\section*{Undercut in a graded alloy: the assumption of a linear etch rate}

A layer fills $z\ge 0$, with the depth $z$ measured downward from its surface. An inert, adhering mask with a long straight edge covers $x>0$, and from time $t=0$ an etchant attacks the open surface $x<0$. We take the etch to be isotropic and limited by the surface reaction: each element of the front advances along its normal at a speed $v(z)$ set by the local composition. The layer is thicker than the greatest depth etched.

The assumption under study is that this speed is linear in depth:
\begin{equation}\label{eq:linear}
v(z)=v_0+gz,\qquad v_0>0,\quad g>0 .
\end{equation}
We write $L=v_0/g$ and $s=gt/2$. The angle $\theta$ lies between the downward vertical and the normal of the front, which points into the solid. At each prompt, write down your answer before reading on.

\subsection*{Where linearity enters}

By Huygens' construction, every point of the open surface launches a wavelet, and the front is their envelope. For the wavelet from the mask edge, try a circle with centre $(0,z_c(t))$ and radius $R(t)$. Its point with normal direction $\theta$ lies at depth $z_c+R\cos\theta$. Equating the normal speed of that point to the etch speed gives
\begin{equation}\label{eq:match}
\dot R+\dot z_c\cos\theta=v(z_c+R\cos\theta).
\end{equation}

\paragraph{Predict.} For which functions $v(z)$ can this hold at every angle?

\paragraph{Answer.} The left side is linear in $\cos\theta$, so $v$ must be linear over the depths that the circle spans. This is where the assumption enters: a term in $z^2$ would produce a $\cos^2\theta$ with nothing to balance it.

With Eq.~\eqref{eq:linear}, matching coefficients gives $\dot R=v_0+gz_c$ and $\dot z_c=gR$. Starting from $R=z_c=0$,
\begin{equation}
z_c=L(\cosh gt-1),\qquad R=L\sinh gt .
\end{equation}
The other wavelets are copies of this circle shifted toward $x<0$. The front is therefore this circular arc under the mask and a flat floor in the opening. The undercut directly beneath the mask, $u_0=\sqrt{R^2-z_c^2}$, and the floor depth, $D_0=z_c+R$, are
\begin{equation}\label{eq:zero}
u_0=2L\sinh s,\qquad D_0=L\,(e^{gt}-1).
\end{equation}

\subsection*{Dropping the assumption}

Keep the next term of the Taylor series of the speed:
\begin{equation}
v=v_0\,(1+\zeta+\epsilon\zeta^2),\qquad \zeta=\frac{z}{L},\qquad \epsilon=\frac{v_0\,v''(0)}{2g^2}.
\end{equation}
We work to first order in $\epsilon$, on the premise that the fractional change of speed, $\epsilon\zeta^2/(1+\zeta)$, is small in magnitude at all depths reached.

By Fermat's principle, the arrival time $T$ of the front at a point is the minimum of $\int d\ell/v$ over paths from the open surface, where $\ell$ is arc length. The minimising path is called a ray.

\paragraph{Predict.} The new term changes both the speed and the shape of the ray. Do we need the new shape?

\paragraph{Answer.} No. The travel time is stationary with respect to the path, so the change of shape contributes at second order. With $t'$ the time elapsed along the old ray and $Y=1+\zeta$, the first-order change is
\begin{equation}\label{eq:dT}
\delta T=-\int\frac{\delta v}{v}\,dt'=-\epsilon\int\left(Y-2+\frac1Y\right)dt' .
\end{equation}
The integrand equals $(Y-1)^2/Y$ and cannot be negative. A positive $\epsilon$ thus brings the front earlier.

\subsection*{The correction to the undercut}

\paragraph{Predict.} Does the ray to the tip of the undercut, $(u_0,0)$, run along the underside of the mask?

\paragraph{Answer.} That path would cover a distance $v_0t$, which is less than $u_0$. The ray gains time by dipping into faster material.

Snell's law states that $\sin\theta/v$ is constant along a ray. For the linear law this makes $z+L$ proportional to $\sin\theta$, so an inclined ray is a circular arc centred on the plane $z=-L$. It sags between its ends, and the mask does not obstruct it. The arc from the mask edge to the tip is
\begin{equation}
x=L\sinh s+L\cosh s\,\tanh\sigma,\qquad Y=\frac{\cosh s}{\cosh\sigma},\qquad -s\le\sigma\le s .
\end{equation}
Along it $d\ell=LY\,d\sigma$ and $v=gLY$, so $dt'=d\sigma/g$ and the whole trip takes $2s/g=t$, as required. Its greatest depth is $z_m=L(\cosh s-1)$.

Insert this ray in Eq.~\eqref{eq:dT}. Since $\arctan(\sinh\sigma)$ is an antiderivative of $1/\cosh\sigma$,
\begin{equation}
\delta T=-\frac{2\epsilon}{g}B(s),\qquad B(s)=\cosh s\,\arctan(\sinh s)+\tanh s-2s .
\end{equation}

\paragraph{Predict.} Which speed converts this gain of time into extra undercut?

\paragraph{Answer.} It is the speed of the tip along the mask, $\dot u_0=v_0\cosh s$. This exceeds $v_0$ because the front meets the mask obliquely. Then $\delta u=-\dot u_0\,\delta T$ gives the first correction:
\begin{equation}\label{eq:du}
\delta u=2\epsilon L\,B(s)\cosh s .
\end{equation}

\subsection*{The correction to the depth}

The ray to the floor is vertical, with $Y=e^{gt'}$. Equation~\eqref{eq:dT} gives $\delta T=-(2\epsilon/g)(\sinh gt-gt)$. The floor moves at $v_0e^{gt}$, so
\begin{equation}\label{eq:dD}
\delta D=2\epsilon L\,e^{gt}(\sinh gt-gt).
\end{equation}

\paragraph{Predict.} For $gt\ll1$, with what power of $gt$ does each relative correction grow?

\paragraph{Answer.} The fractional change of speed goes as $\zeta^2$. The vertical ray reaches $\zeta\approx gt$, whereas the undercut ray turns at $\zeta\approx(gt)^2/8$. The powers are therefore two and four. Expanding with $B(s)=2s^5/15+O(s^7)$ supplies the coefficients:
\begin{equation}\label{eq:small}
\frac{\delta D}{D_0}\approx\frac{\epsilon\,(gt)^2}{3},\qquad \frac{\delta u}{u_0}\approx\frac{\epsilon\,(gt)^4}{120}.
\end{equation}

\subsection*{Size for graded AlGaAs in dilute HF}

Let the aluminium fraction $X$ of Al$_X$Ga$_{1-X}$As rise linearly from $X_0=0.5$ at the surface to $X_1=0.7$ at a depth $H=400$~nm. As a model of the etch in dilute HF, assume
\begin{equation}
v=v_0\exp[\,b\,(X-X_0)\,],
\end{equation}
with the assumed values $v_0=0.5$~nm/s and $b=10$. The numbers below belong to this model and are not measured properties of the alloy.

The composition is linear in depth, but the speed is $v_0e^{z/L}$, with $L=H/[b(X_1-X_0)]=200$~nm. Its Taylor series at the surface gives $1/g=400$~s and $\epsilon=1/2$.

This model can also be solved without expansion. Snell's law reads $\sin\theta=e^{z/L}\sin\theta_0$, where $\theta_0$ is the starting angle. Differentiation gives $dz=L\cot\theta\,d\theta$, and hence
\begin{equation}
dx=L\,d\theta,\qquad dt'=\frac{\sin\theta_0}{g\sin^2\theta}\,d\theta .
\end{equation}
The ray returns to the mask at $\theta=\pi-\theta_0$, so $u=L(\pi-2\theta_0)$ and $gt=2\cos\theta_0$. Eliminating $\theta_0$, and integrating $\dot D=v_0e^{D/L}$ for the floor, we find
\begin{equation}\label{eq:full}
u=2L\arcsin s,\qquad D=-L\ln(1-gt),
\end{equation}
for $gt<1$ and $D<H$. The leading terms of the differences from Eq.~\eqref{eq:zero} are $u-u_0\approx2Ls^5/15$ and $D-D_0\approx L(gt)^3/6$. Both agree with Eq.~\eqref{eq:small} at $\epsilon=1/2$.

\paragraph{Predict.} At $t=200$~s, where $gt=0.50$, does either correction exceed one per cent?

\paragraph{Answer.} The depth correction does, and the undercut correction does not. The table sets the first corrections, Eqs.~\eqref{eq:du} and~\eqref{eq:dD}, beside the full differences from Eq.~\eqref{eq:full}. Lengths are in nm, and $D<H$ in every row.

\begin{center}
\begin{tabular}{c|ccc|ccc}
$t$ (s) & $u_0$ & $\delta u$ & $u-u_0$ & $D_0$ & $\delta D$ & $D-D_0$ \\
\hline
120 & 60.2 & 0.0020 & 0.0021 & 70.0 & 1.22 & 1.36 \\
200 & 101.0 & 0.0262 & 0.0272 & 129.7 & 6.96 & 8.89 \\
280 & 142.9 & 0.1421 & 0.1525 & 202.8 & 23.59 & 38.04
\end{tabular}
\end{center}

At $t=200$~s the first correction accounts for 97\% of the full shift in undercut and 78\% of the full shift in depth. The remainder comes from higher orders in $\epsilon$ and from the cubic and higher terms of the exponential. Its share grows down the table.

The relative correction to the linear law is plotted against etch time for the depth and the undercut, both to first order and in full, with $L=200$~nm, $1/g=400$~s and $\epsilon=1/2$. At short times the curves have slopes two and four on the logarithmic axes, as Eq.~\eqref{eq:small} predicts. The depth correction passes one per cent and its first-order estimate falls increasingly short, while the two undercut curves stay close together and below one per cent throughout.

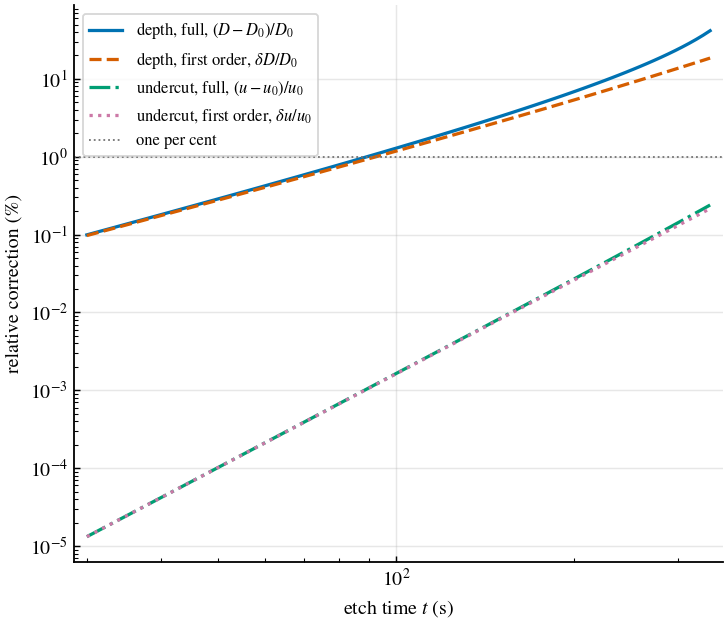

At that same time the first correction lengthens the undercut by 0.026\% and deepens the floor by 5.4\%, a relative change more than a hundred times larger. The depths sampled by the two rays explain the contrast. The undercut ray turns at $z_m=6.3$~nm, where the quadratic term raises the speed by 0.048\%. The vertical ray descends to $D_0=130$~nm, where it raises the speed by 13\%.